**Problem.** Multiple excitation overtakes direct bond breaking at $U/D=[c/(N+1)]^{1/N}$ if $U/D\ll1$. Locate this assumption, derive the first correction, and evaluate it for Si–D bonds with a shorter vibrational lifetime.

**1. Premises**

The bond has levels $n=0,\dots,N$, with $N\ge1$. The step $n\to n+1$ has rate $(n+1)U$ and the step $n\to n-1$ has rate $nD$. The upward step from $N$ breaks the bond irreversibly.

Electrons drive both directions with the same coefficient $U$, proportional to the current $I$. The lattice adds decay with lifetime $\tau$, and thermal excitation is omitted. Hence

$$D=\frac1\tau+U,\qquad x\equiv\frac UD=\frac{y}{1+y},\qquad y\equiv U\tau .$$

Direct breaking has rate $cU$. The crossover is defined by $cU=J$, where $J$ is the inverse mean time to break through the ladder alone, starting from $n=0$.

**2. Where the assumption enters**

Return each broken bond to level 0. In the steady state the flux $J$ crosses every step:

$$J=(n+1)(Up_n-Dp_{n+1}),\qquad p_{N+1}=0 .$$

Solving downward gives the populations

$$p_m=\frac JU\sum_{n=m}^{N}\frac{x^{m-n}}{n+1}.$$

Imposing $\sum_m p_m=1$ and collecting powers of $x$ gives

$$J=\frac{(N+1)Ux^N}{S(x)},\qquad S(x)=\sum_{j=0}^{N}x^j\sum_{n=N-j}^{N}\frac{N+1}{n+1}.$$

The assumption $x\ll1$ enters twice: it sets $S=1$, and it sets $x=y$. Then $J$ becomes $J_0=(N+1)Uy^N$, the crossover lies at

$$x_0=\left[\frac{c}{N+1}\right]^{1/N},$$

and the current exponent changes there from 1 to $N+1$.

**3. First correction**

Keeping the term $j=1$,

$$S=1+\left(2+\frac1N\right)x+O(x^2).$$

The crossover condition $x_c=x_0S(x_c)^{1/N}$, iterated once, yields

$$x_c=x_0\left[1+\frac{2N+1}{N^2}x_0+O(x_0^2)\right].$$

The crossover current is proportional to $U_c=x_c/[(1-x_c)\tau]$, so

$$\boxed{U_c=\frac{x_0}{\tau}\left[1+\left(1+\frac1N\right)^2x_0+O(x_0^2)\right]}$$

Since $d\ln x/d\ln I=1-x$, the ladder's exponent $\nu=d\ln J/d\ln I$ is

$$\nu=1+(1-x)\left(N-\frac{xS'}{S}\right)=N+1-\frac{(N+1)^2}{N}x+O(x^2).$$

At fixed current the rate changes by the factor

$$\frac J{J_0}=\frac{(1+y)^{-N}}{S(x)}=1-\frac{(N+1)^2}{N}y+O(y^2).$$

Its first-order coefficient is $N$ times as large in magnitude as that of the crossover current.

**4. Size for a model Si–D bond**

Assume $N$ = 10, $c$ = 10⁻⁹ and $\tau$ = 0.1 ns. A reference bond has an assumed lifetime of 1 ns and the same $N$, $c$ and $U/I$. The results belong to this model.

| At the crossover | Leading order | First order in $x_0$ | Full $S$, solved numerically |
|---|---|---|---|
| $x_c$ | 0.09905 | 0.1011 | 0.1013 |
| $U_c$ (1/ns) | 0.991 | 1.11 | 1.13 |
| $\nu$ | 11 | 9.80 | 9.77 |

The first correction raises the crossover current by 12.0 %; the full solution raises it by 13.8 %. These percentages are independent of $\tau$, because the equation for $x_c$ does not contain it. The shorter lifetime multiplies the crossover current by 10 and leaves its relative correction unchanged.

The relative increase of the crossover current, $U_c\tau/x_0-1$, is plotted against $c$ for $N$ = 10; the curves hold for any $\tau$. The first-order term lies below the full solution and approaches it as $c$, and with it $x_0$, decreases. Because $x_0\propto c^{1/N}$, the correction fades slowly and is still 13.8 % at the marked value $c$ = 10⁻⁹.

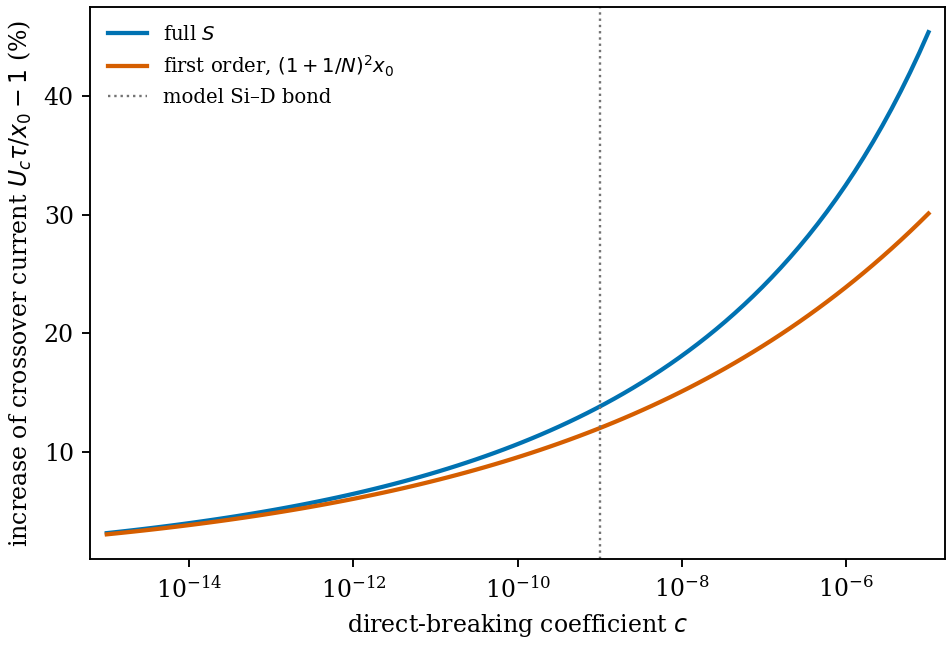

At equal current the shorter lifetime reduces $y$, and with it the correction to the rate. At the reference bond's crossover current, $J/J_0$ is 0.274 for that bond and 0.873 for Si–D (0.864 to first order). The Si–D ladder rate is therefore lower than the reference rate by a factor of 3.14 × 10⁹, compared with 1.00 × 10¹⁰ at leading order.